# Margin comments on the fringing field under a CCD gate

**The line under comment.** "For gapless gates of length $L$, the lateral field at depth $z$ under the centre of a gate has magnitude
$$|E_0|=\frac{|V_3-V_1|}{\pi}\,\frac{z}{z^2+L^2/4},$$
with its peak $|V_3-V_1|/(\pi L)$ at $z=L/2$."

Here $V_1$ and $V_3$ are the potentials of the left and right neighbours, $V_2$ is that of the gate itself, and $z$ is measured downwards from the gate plane. The assumption examined is that each neighbour extends sideways without end.

**Beside "lateral field": what has already been removed.** Take a half-space $z>0$ of uniform permittivity $\varepsilon$, gates that are uniform along their width, and a space charge $\rho(z)$ that does not vary with $x$. Split the potential as $\phi=\psi(z)+h(x,z)$, with $\psi''=-\rho/\varepsilon$ and $\psi(0)=0$. The part $h$ is then harmonic, takes the gate potentials $V(x)$ at $z=0$, and is required to stay bounded. Since $\psi$ has no slope along $x$, the lateral field is $E_x=-\partial h/\partial x$, and neither $\rho$ nor $\varepsilon$ appears in it.

Poisson's formula for the half-plane gives
$$h(x,z)=\frac1\pi\int_{-\infty}^{\infty}\frac{z\,V(s)}{(x-s)^2+z^2}\,ds .$$
Differentiate at $x=0$, the centre of the gate, and fold the negative half of the integral onto the positive half. The slope $g=\partial h/\partial x=-E_x$ is
$$g(z)=\frac1\pi\int_0^\infty\bigl[V(s)-V(-s)\bigr]\frac{2sz}{(s^2+z^2)^2}\,ds .$$

**Beside "$V_3-V_1$": where $V_2$ went.** For $s<L/2$ both $V(s)$ and $V(-s)$ equal $V_2$, so the bracket vanishes. The centre gate contributes no slope at its midpoint.

**Beside the denominator: where the assumption enters.** Write $D=V_3-V_1$. The quoted line follows if the bracket equals $D$ from $s=L/2$ to infinity. An antiderivative of $2sz/(s^2+z^2)^2$ is $-z/(s^2+z^2)$, so the lower limit gives the quoted fraction and the upper limit gives zero. That upper limit is the assumption: the right neighbour has been continued at $V_3$, and the left one at $V_1$, through all the gates that lie beyond them.

**What replaces it.** In a three-phase array every third gate shares a potential. Read from left to right around the centre gate, the sequence is
$$\ldots,\;V_3,\;V_1,\;[V_2],\;V_3,\;V_1,\;\ldots$$
The second gate to the right is at $V_1$ and the second to the left is at $V_3$. The bracket is therefore $D$ on the first pair of gates, $-D$ on the second, zero on the third, and then repeats.

**The first correction.** At $s=3L/2$ the bracket drops from $D$ to $-D$, a step of $-2D$. With
$$K(s)=\frac1\pi\,\frac{z}{s^2+z^2},$$
a step of height $A$ at $s$ contributes $A\,K(s)$ to the slope. The leading term is $g_0=D\,K(L/2)$, and the first correction is
$$g_1=-2D\,K(3L/2)=-\frac{2D}{\pi}\,\frac{z}{z^2+9L^2/4}.$$
Relative to the leading term it is
$$\frac{g_1}{g_0}=-2\,\frac{z^2+L^2/4}{z^2+9L^2/4}.$$
At $z=L/2$, the depth which the quoted line recommends, this ratio is $-2/5$. The factor 2 arises because the second pair does more than end the first: it carries the opposite difference.

**Why one correction must not be carried to any depth.** The sum $g_0+g_1$ changes sign at $z=\sqrt7\,L/2$. It describes an array whose second gates continue without end, so the reversed pair wins at large depth. For the periodic array the remaining steps have to be added:
$$g=D\,[K(L/2)-2K(3L/2)+K(5L/2)+K(7L/2)-2K(9L/2)+\ldots].$$

**The whole sum.** Define $S(a)=\sum_m K(a+3mL)$ over all integers $m$. Because $K$ is even, the series above is $g=D\,[S(L/2)-S(3L/2)]$. The Fourier transform of $K$ is $e^{-|q|z}$ at wavenumber $q$, so Poisson summation with period $3L$ and $u=2\pi z/(3L)$ gives
$$S(a)=\frac1{3L}\Bigl[1+2\sum_{k=1}^{\infty}e^{-ku}\cos\frac{2\pi ka}{3L}\Bigr]=\frac1{3L}\,\frac{\sinh u}{\cosh u-\cos(2\pi a/3L)} .$$
The two cosines needed are $1/2$ and $-1$. Subtracting, and using $\sinh u/(\cosh u+1)=\tanh(u/2)$,
$$g(z)=\frac DL\,\frac{\tanh(u/2)}{2\cosh u-1},\qquad u=\frac{2\pi z}{3L}.$$
For $D>0$ this is positive at every depth $z>0$, so an electron at the centre is pushed towards the gate at $V_3$.

**Beside "peak": the optimum moves.** Setting $dg/du=0$ and writing $c=\cosh u$ leads to $c^2-c-1/2=0$. Its one root above 1 is $c=(1+\sqrt3)/2$, and the slope rises before it and falls after it. Hence
$$z_{\rm opt}=\frac{3L}{2\pi}\,\operatorname{arcosh}\frac{1+\sqrt3}{2},\qquad |E|_{\max}=\frac{|D|}{L}\,\frac{\sqrt{2\sqrt3-3}}{3}.$$

**The deep peristaltic channel.** Take gates of length 6 µm, a channel 3 µm below them, and an assumed difference $D=$ 10 V between the neighbours. The channel then lies at $z=L/2$, the optimum of the quoted line.

| Gates taken into account | Lateral field (V/µm) | Relative to the quoted line |
|---|---:|---:|
| Endless neighbours, $g_0$ | 0.531 | 1 |
| With the first correction, $g_0+g_1$ | 0.318 | 0.600 |
| Whole three-phase array, $g$ | 0.364 | 0.686 |

The first correction removes 40 percent of the field. The more distant steps give back 8.6 percent of $g_0$, which leaves a net loss of 31 percent. These percentages depend on $z/L$ and the clock pattern; the assumed voltage cancels from them.

The optimum depth for the periodic array is 2.38 µm, shallower than the channel. The field there would be 0.378 V/µm, and the channel at 3 µm has 96 percent of it. Most of the loss against the quoted line therefore comes from the reversed outer gates, and moving the channel to the new optimum recovers little of it.

With only the first correction the slope crosses zero at a depth of 7.94 µm, whereas that of the whole array stays positive. The curves give $g_0$, $g_0+g_1$ and $g$ against the depth $z$ under the centre of the gate, with $L=$ 6 µm and $D=$ 10 V held fixed. At the channel, marked by the vertical line, the whole array lies between the other two and is already just past its peak.

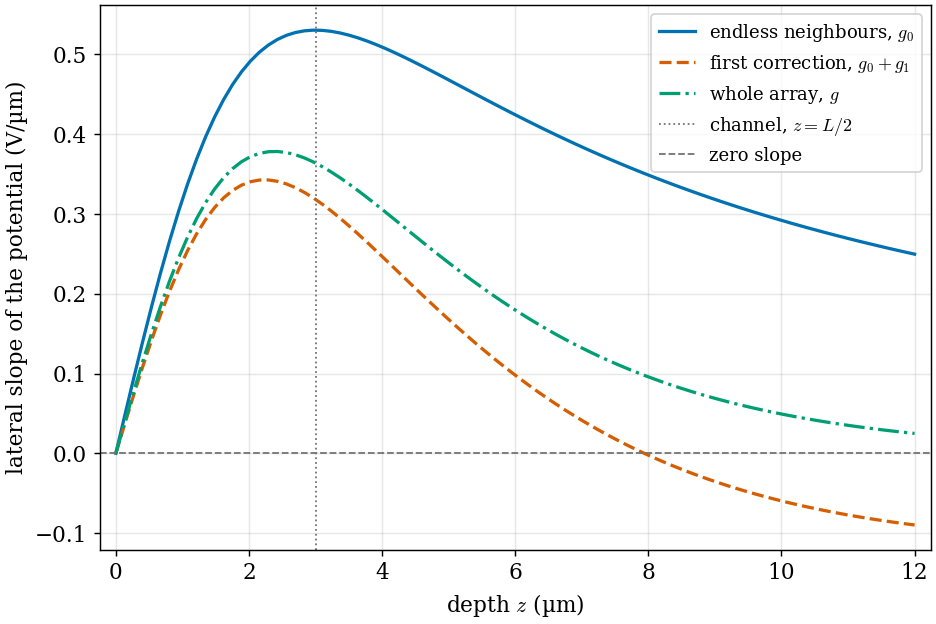

**Deeper still: a different law.** With endless neighbours the field falls as $|D|/(\pi z)$ for $z\gg L$. In the periodic array the constant terms of $S(L/2)$ and $S(3L/2)$ cancel, and the first harmonic leaves
$$|E|\to\frac{|D|}{L}\,e^{-2\pi z/(3L)} .$$
The slow algebraic tail thus belongs to the endless neighbours, and it disappears with them.